# Resistivity times mean free path: what it fixes in a thin film

**Student:** You call $\rho_0\lambda$ a material constant. But $\rho_0$ depends on how dirty the metal is, and so does the mean free path $\lambda$.

**Lecturer:** Take a degenerate free-electron metal with a spherical Fermi surface of radius $k_F$, two spin states, effective mass $m$ and one relaxation time $\tau$. Let $e>0$ be the elementary charge. Then

$$\rho_0=\frac{m}{ne^2\tau},\qquad \lambda=\frac{\hbar k_F}{m}\tau,\qquad n=\frac{k_F^3}{3\pi^2}.$$

Multiply the first two and insert the third. Both $\tau$ and $m$ cancel:

$$C\equiv\rho_0\lambda=\frac{\hbar k_F}{ne^2}=\frac{3\pi^2\hbar}{e^2k_F^2}.$$

Dirt raises $\rho_0$ and shortens $\lambda$ by the same factor.

**Student:** Dimensional analysis would have told me that. $\hbar/e^2$ is a resistance and $1/k_F^2$ is an area.

**Lecturer:** It tells you less. From $\hbar,e,k_F,m,\tau$ you can also form the pure number $\hbar k_F^2\tau/m=k_F\lambda$. Dimensions therefore permit

$$\rho_0\lambda=\frac{\hbar}{e^2k_F^2}\,F(k_F\lambda).$$

The transport calculation shows that $F$ is the constant $3\pi^2$. Independence of scattering is a result of the model, and independence of mass holds at fixed $k_F$.

## From the bulk to a film

**Student:** A film has a thickness $d$ as well. Where does that enter?

**Lecturer:** Let the film fill $0<z<d$, with the field $\mathcal E$ along $x$. Each surface reflects a fraction $p$ of the electrons specularly and scatters the rest diffusely. The deviation $g$ from the equilibrium distribution $f_0$ obeys

$$v_z\frac{\partial g}{\partial z}+\frac{g}{\tau}=e\mathcal E v_x\frac{\partial f_0}{\partial\varepsilon}.$$

With $g_b$ the bulk solution, electrons moving away from $z=0$ have

$$g=g_b\left[1-A\,e^{-z/(\tau v_z)}\right].$$

The surface condition is $g(v_z,0)=p\,g(-v_z,0)$. Mirror symmetry about the midplane gives $g(-v_z,0)=g(v_z,d)$. Hence

$$A=\frac{1-p}{1-pE},\qquad E=e^{-\kappa/u},\qquad \kappa=\frac d\lambda,\qquad u=\frac{|v_z|}{v_F}.$$

Average over $z$, then over directions with the weight $v_x^2$, which becomes $\tfrac32(1-u^2)$ on $0<u<1$. The conductivity ratio $s=\rho_0/\rho$ is

$$s(\kappa,p)=1-\frac{3(1-p)}{2\kappa}\int_0^1(u-u^3)\frac{1-E}{1-pE}\,du.$$

Since $\rho_0=C/\lambda=C\kappa/d$, the film resistivity has the scaling form

$$\frac{\rho d}{C}=\frac{\kappa}{s(\kappa,p)}.$$

At fixed $d$, $\kappa$ and $p$, doubling $k_F$ divides $\rho$ by four.

## Weak surface scattering

**Student:** Now you will say "thick film" and drop the exponentials.

**Lecturer:** I will keep them and bound them. Use

$$\frac{1-E}{1-pE}=1-\frac{(1-p)E}{1-pE},\qquad \int_0^1(u-u^3)\,du=\frac14.$$

This gives

$$s=1-x+r,\qquad x=\frac{3(1-p)\lambda}{8d},$$

$$r=\frac{3(1-p)^2}{2\kappa}\int_0^1(u-u^3)\frac{E}{1-pE}\,du.$$

Two inequalities control $r$. First, $E\le e^{-\kappa}$ and $1-pE\ge1-p$ give $r\le x\,e^{-\kappa}$. Second, $E/(1-pE)\le 1/(e^{\kappa/u}-1)\le u/\kappa$ gives

$$0\le r\le\frac{(1-p)^2}{5\kappa^2}=\frac{64}{45}x^2.$$

So for $x\ll1$,

$$\frac{\rho}{\rho_0}=1+x+(x^2-r)+O(x^3).$$

The first surface term, in resistivity units, is

$$\Delta\rho_1=\rho_0x=\frac{3(1-p)C}{8d}=\frac{9\pi^2\hbar(1-p)}{8e^2k_F^2d}.$$

**Student:** You never required $d\gg\lambda$.

**Lecturer:** The condition is $x\ll1$. A thick film meets it, and so does a thinner one with sufficiently specular surfaces. The next correction distinguishes them:

- For $\kappa\to\infty$ at fixed $p$, $r$ is exponentially small compared with $x$, and the correction to $\rho/\rho_0$ is $+x^2$.
- For $1-p\ll\kappa\ll1$, the second bound is approached, $r\to\frac{64}{45}x^2$, and the correction is $-\frac{19}{45}x^2$.

**Student:** Does the scattering rate stay out of the correction too?

**Lecturer:** No. In the thick case the correction to the resistivity is

$$\rho_0x^2=\frac{9(1-p)^2C\lambda}{64d^2}.$$

One factor of $\lambda$ survives. The cancellation belongs to the first surface term.

## Long mean free path

**Student:** Then let me purify the metal until $\lambda\gg d$. The bulk part vanishes, and $\Delta\rho_1$ remains as a floor.

**Lecturer:** Test that with the integral. Define

$$J(\kappa)=\int_0^1(u-u^3)e^{-\kappa/u}\,du.$$

Here $J(0)=\frac14$ and $J'(0)=-\frac23$. The second derivative is

$$J''(\kappa)=\int_0^1\left(\frac1u-u\right)e^{-\kappa/u}\,du=\ln\frac1\kappa-\gamma_E-\frac12+O(\kappa),$$

from the small-argument expansion of the exponential integral, with $\gamma_E$ Euler's constant. Integrate twice:

$$J=\frac14-\frac{2\kappa}{3}+\frac{\kappa^2}{2}\left(\ln\frac1\kappa+1-\gamma_E\right)+O(\kappa^3).$$

For diffuse surfaces, $p=0$,

$$s=1-\frac{3}{8\kappa}+\frac{3}{2\kappa}J(\kappa).$$

The terms in $1/\kappa$ and the constants cancel, leaving

$$\rho\simeq\frac{4C}{3d\,[\ln(\lambda/d)+1-\gamma_E]}\qquad(\lambda\gg d,\ p=0).$$

This tends to zero as $\lambda\to\infty$. Your floor is absent: electrons moving nearly parallel to the film travel far between surface collisions, and they supply the logarithm.

**Student:** Perhaps partly specular surfaces behave differently.

**Lecturer:** For fixed $0<p<1$, expand $1/(1-pE)$ as a geometric series:

$$s=1-\frac{3(1-p)}{8\kappa}+\frac{3(1-p)^2}{2\kappa}\sum_{n=1}^{\infty}p^{n-1}J(n\kappa).$$

The sums $\sum p^{n-1}=1/(1-p)$ and $\sum np^{n-1}=1/(1-p)^2$ produce the same cancellations. With $\sum n^2p^{n-1}=(1+p)/(1-p)^3$,

$$s\simeq\frac{3\kappa}{4}\frac{1+p}{1-p}\left[\ln\frac1\kappa+1-\gamma_E-L_p\right],$$

$$L_p=\frac{(1-p)^3}{1+p}\sum_{n=1}^{\infty}n^2p^{n-1}\ln n.$$

The resistivity again falls logarithmically with $\lambda$, with a prefactor reduced by $(1-p)/(1+p)$.

## Where the regimes meet

**Student:** For nearly specular surfaces you have two formulas. Which one applies to a thin film?

**Lecturer:** Let $\kappa\to0$ and $p\to1$ with $y=(1-p)\lambda/d$ fixed. The fraction $(1-E)/(1-pE)$ lies between 0 and 1 and tends to $1/(1+yu)$, so the limit may be taken under the integral:

$$s\to\frac32\int_0^1\frac{1-u^2}{1+yu}\,du.$$

Its two ends are

$$s=1-\frac{3y}{8}+\frac{y^2}{5}+O(y^3)\quad(y\ll1),$$

$$s\simeq\frac{3}{2y}\left(\ln y-\frac12\right)\quad(y\gg1).$$

The crossover is at $y\sim1$, or $d\sim(1-p)\lambda$. Since $x=3y/8$, this is the same parameter as before. A convenient marker is $x=1$, where bulk and first surface terms are equal:

$$d_*=\frac{3(1-p)\lambda}{8}.$$

**Student:** And where does my supposed floor break?

**Lecturer:** For $p=0$, set the total resistivity equal to $\Delta\rho_1$. That requires $\kappa/s=3/8$. There is one solution, because

$$\frac{s}{\kappa}=\frac32\int_0^1\frac{1-u^2}{u}\int_0^1(1-w)e^{-\kappa w/u}\,dw\,du$$

decreases steadily with $\kappa$, from infinity to zero. The root is $\kappa_c=0.0449$. The long-path formula gives the estimate $\kappa_c\simeq e^{-(23/9+\gamma_E)}=0.0436$. For $d/\lambda<\kappa_c$, the whole film resistivity lies below the first surface term by itself.

## Numbers

**Student:** Put in gold, with one free electron per atom.

**Lecturer:** One part of the answer needs no lattice constant. In an fcc crystal of cubic edge $a$, one electron per atom means $n=4/a^3$. Therefore

$$k_F=\frac{(12\pi^2)^{1/3}}{a},\qquad C\propto a^2,\qquad \frac1C\frac{dC}{dT}=2\alpha,$$

where $\alpha$ is the linear expansion coefficient. For gold the compiled value is $\alpha=14.2$ ppm/K at 293 K (Kaye and Laby Online, NPL). The free-electron product thus rises by 28.4 ppm/K. If the film expands freely at fixed $p$, then $d\propto a$, and $\Delta\rho_1\propto C/d$ rises by 14.2 ppm/K.

**Student:** That is a slope. I want a resistivity.

**Lecturer:** For that, take a model fcc metal with one free electron per atom and an assumed edge $a=0.4$ nm. These are the model's numbers, not measured properties of gold:

$$k_F=12.3\ \mathrm{nm^{-1}},\qquad C=807\ \Omega\,\mathrm{nm^2}.$$

Choose $d=20$ nm and diffuse surfaces, $p=0$. Then $\Delta\rho_1=15.1$ Ω nm. Now vary the purity through three assumed mean free paths:

| $\lambda$ (nm) | $\rho_0$ (Ω nm) | $\rho_0+\Delta\rho_1$ (Ω nm) | $\rho$ from the full integral (Ω nm) |
|---|---|---|---|
| 2 | 404 | 419 | 419 |
| 40 | 20.2 | 35.3 | 38.7 |
| 4000 | 0.202 | 15.3 | 9.40 |

**Student:** The last row falls below the surface term.

**Lecturer:** As the root predicts: at this thickness the crossing is at $\lambda=d/\kappa_c=446$ nm. The long-path formula gives 9.40 Ω nm for that row. In the middle row, $d_*=15$ nm is comparable with $d$, and the first-order sum is 8.67 percent below the full integral.

Purifying the metal until $\lambda\gg d$ takes the resistivity through your supposed floor, as the plot of the full integral and the first-order sum against $\lambda$ shows for the model metal at $d=20$ nm and $p=0$. The two curves nearly coincide at short $\lambda$. At long $\lambda$ the sum levels off at $\Delta\rho_1$, while the full resistivity crosses that value at $\lambda=d/\kappa_c$ and keeps falling.

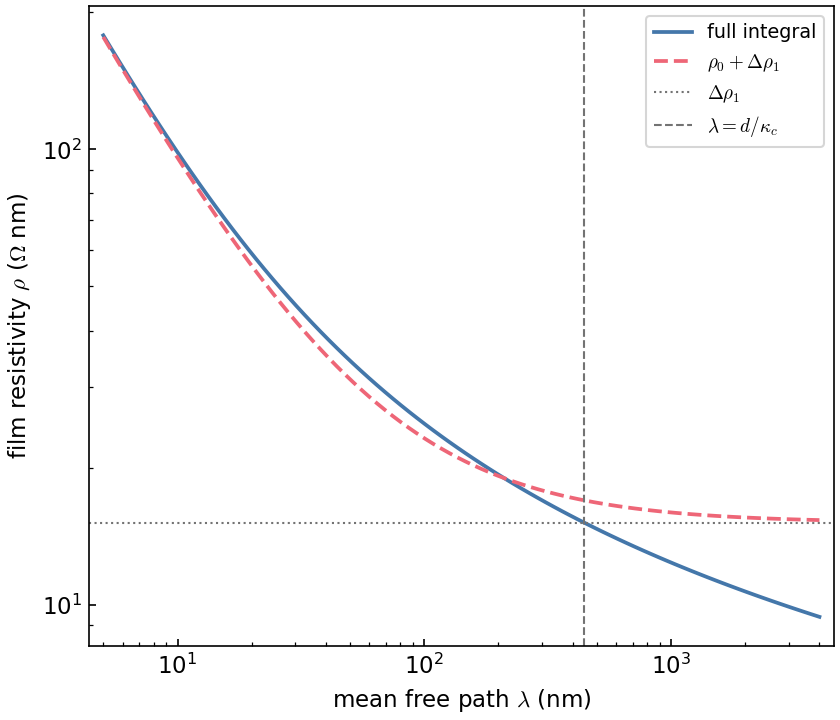

**Student:** So what exactly does the product fix?

**Lecturer:** With $d$ and $p$, it fixes the first surface correction while $x\ll1$. There, a longer $\tau$ lowers $\rho_0$ but leaves $\Delta\rho_1$ unchanged. At fixed thickness, $\Delta\rho_1$ falls if $k_F$ or $p$ rises. Once $x$ is no longer small, $C/d$ still sets the scale of the resistivity, but the factor $\kappa/s$ brings the mean free path back.